## Appendix: Tilt of fins from cross-polarised specular reflection

### Geometry and conventions

Periodic fins of scalar permittivity run uniformly along a horizontal direction on a laterally uniform substrate. Apart from a tilt $\theta$ their cross-section is left-right symmetric. All media are linear, time-independent and nonmagnetic, and a plane wave arrives from a transparent ambient.

The plane of incidence is $yz$, with $z$ pointing up. For incidence angle $\alpha$ the incident and specular directions are

$$\hat k_i=(0,\sin\alpha,-\cos\alpha),\qquad \hat k_r=(0,\sin\alpha,\cos\alpha).$$

The polarisation vectors are $\hat s=\hat x$ and $\hat p=\hat s\times\hat k$, so that

$$\hat p_i=(0,\cos\alpha,\sin\alpha),\qquad \hat p_r=(0,-\cos\alpha,\sin\alpha).$$

In $r_{sp}$ the first index is the outgoing polarisation and the second the incident one. The fins lean towards $+x$ for $\theta>0$. Their azimuth error $\varphi$ is the rotation about $z$, from $x$ towards $y$, that takes them out of the plane of incidence. Angles in formulas are in radians.

### Symmetry of the amplitudes

The mirror $x\to-x$ preserves $\hat k_i$, $\hat k_r$ and both $\hat p$ vectors, reverses $\hat s$, and changes $(\theta,\varphi)$ to $(-\theta,-\varphi)$. Hence $r_{pp}$ and $r_{ss}$ are even under this joint reversal, while $r_{ps}$ and $r_{sp}$ are odd.

Reciprocity equates the amplitude for $\hat e_a\to\hat e_b$ with that for $\hat e_b\to\hat e_a$ along the reversed path. Two cases follow:

- **$\varphi=0$.** The fins are invariant under $y\to-y$. This mirror returns the reversed path to the original one, exchanges $\hat p_i$ and $\hat p_r$, and preserves $\hat s$. Therefore $r_{ps}=r_{sp}$ at any tilt.
- **$\theta=0$.** A half-turn about $z$ leaves the fins invariant. It also returns the path and exchanges the $\hat p$ vectors, but reverses $\hat s$. Therefore $r_{ps}=-r_{sp}$.

For amplitudes smooth at $\theta=\varphi=0$, the first-order expansion is thus

$$r_{ps}=c\,\theta+d\,\varphi,\qquad r_{sp}=c\,\theta-d\,\varphi .$$

A dilute dipole sheet illustrates both signs. To first order its amplitudes are proportional to $\hat e_b\cdot A\,\hat e_a$, where $A$ has principal values $A_x,A_y,A_z$. Tilt alone gives $r_{ps}=r_{sp}\propto(A_z-A_x)\sin\theta\cos\theta\sin\alpha$. Azimuth alone gives $r_{ps}=-r_{sp}\propto(A_y-A_x)\sin\varphi\cos\varphi\cos\alpha$.

### Linear Mueller signature

The Stokes vector is $(|E_p|^2+|E_s|^2,\ |E_p|^2-|E_s|^2,\ 2\,\mathrm{Re}\,E_pE_s^*,\ 2\,\mathrm{Im}\,E_pE_s^*)$, and $m_{ij}=M_{ij}/M_{11}$. Every element of the off-diagonal 2 by 2 blocks contains products of one co-polarised and one cross-polarised amplitude. It is therefore odd under the joint reversal, and its expansion has no second-order term.

With $r_{pp}$ and $r_{ss}$ taken at $\theta=\varphi=0$, define

$$K=\frac{2(r_{pp}c^*+c\,r_{ss}^*)}{|r_{pp}|^2+|r_{ss}|^2},\qquad L=\frac{2(r_{pp}d^*-d\,r_{ss}^*)}{|r_{pp}|^2+|r_{ss}|^2}.$$

Expansion of the Mueller matrix gives

$$\begin{aligned}
m_{13}&=\theta\,\mathrm{Re}K+\varphi\,\mathrm{Re}L, & m_{31}&=\theta\,\mathrm{Re}K-\varphi\,\mathrm{Re}L,\\
m_{14}&=-\theta\,\mathrm{Im}K-\varphi\,\mathrm{Im}L, & m_{41}&=\theta\,\mathrm{Im}K-\varphi\,\mathrm{Im}L.
\end{aligned}$$

Two complex combinations separate the unknowns:

$$T=\frac{m_{13}+m_{31}}2-i\,\frac{m_{14}-m_{41}}2=K\theta,\qquad
B=\frac{m_{13}-m_{31}}2-i\,\frac{m_{14}+m_{41}}2=L\varphi .$$

### Data and inference

Model semiconductor fins are examined at 65° incidence and 300 nm. Their response at these conditions is assumed:

| Assumed quantity | Real part | Imaginary part |
|---|---|---|
| $r_{pp}$ | 0.3 | 0.2 |
| $r_{ss}$ | −0.6 | 0.2 |
| $c$ (per radian) | 0.4 | −0.3 |
| $d$ (per radian) | 0.5 | 0.2 |

The following readings were made for this exercise and rounded as data are:

| $m_{13}$ | $m_{31}$ | $m_{14}$ | $m_{41}$ |
|---|---|---|---|
| −0.0045 | −0.0116 | −0.0109 | 0.0069 |

Their errors are taken as independent, with zero mean and a common standard deviation $\sigma=$ 0.0001. Minimising the sum of the four squared residuals gives

$$\hat\theta=\frac{\mathrm{Re}(K^*T)}{|K|^2},\qquad \hat\varphi=\frac{\mathrm{Re}(L^*B)}{|L|^2}.$$

The inferred tilt is 0.504°, towards $+x$, and the azimuth error is 0.119°. Using $m_{13}$ alone with $\varphi=0$ would instead give a tilt of 0.285°, because the azimuth term would be read as tilt.

The four lines cross nearly at one point, close to the marked estimates $\hat\theta$ and $\hat\varphi$. Each line in the plot gives the pairs of tilt and azimuth error that reproduce one reading in the linear expansion, with the assumed response at 65° incidence and 300 nm held fixed. The $m_{13}$ line reaches $\varphi=0$ at a tilt of 0.285°, well below the tilt at the crossing.

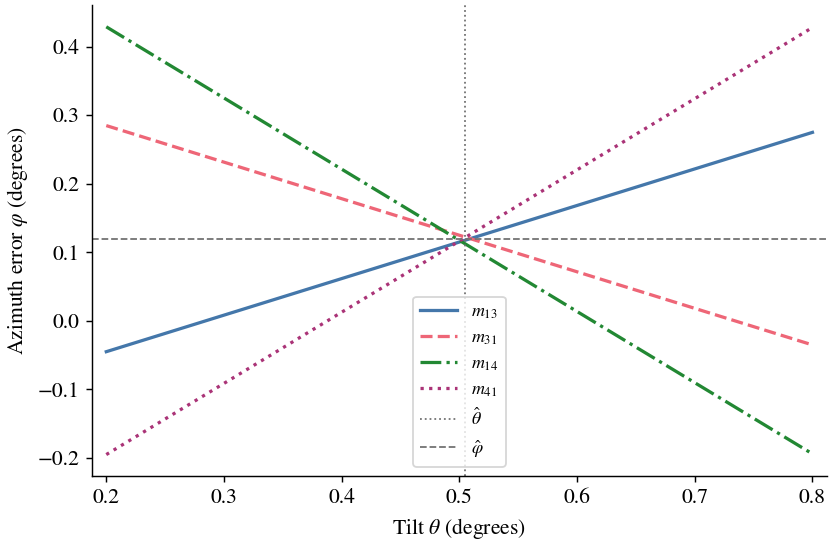

### Propagation of errors

The real and imaginary parts of $T$ and $B$ are half-sums or half-differences of two readings. Each has variance $\sigma^2/2$, and all four are uncorrelated. Projection onto $K$ and $L$ therefore gives

$$\sigma_\theta=\frac{\sigma}{\sqrt2\,|K|},\qquad \sigma_\varphi=\frac{\sigma}{\sqrt2\,|L|},\qquad \mathrm{cov}(\hat\theta,\hat\varphi)=0 .$$

The standard deviations are 0.0030° for the tilt and 0.0021° for the azimuth. The residual sum

$$\chi^2=\frac{2}{\sigma^2}\left(|T-K\hat\theta|^2+|B-L\hat\varphi|^2\right)$$

is 2.5. Its expectation is 2, since four readings determine two parameters.

An error in the assumed response acts differently. If the true coefficient is $(1+\epsilon)c$ with real $\epsilon$, then $T=(1+\epsilon)K\theta$ without noise, and the estimate exceeds the true tilt by $\epsilon\hat\theta/(1+\epsilon)$. For an assumed $\epsilon$ of 5 % this shift is 0.024°. It is larger than $\sigma_\theta$, and averaging repeated readings reduces $\sigma_\theta$ but leaves the shift in place.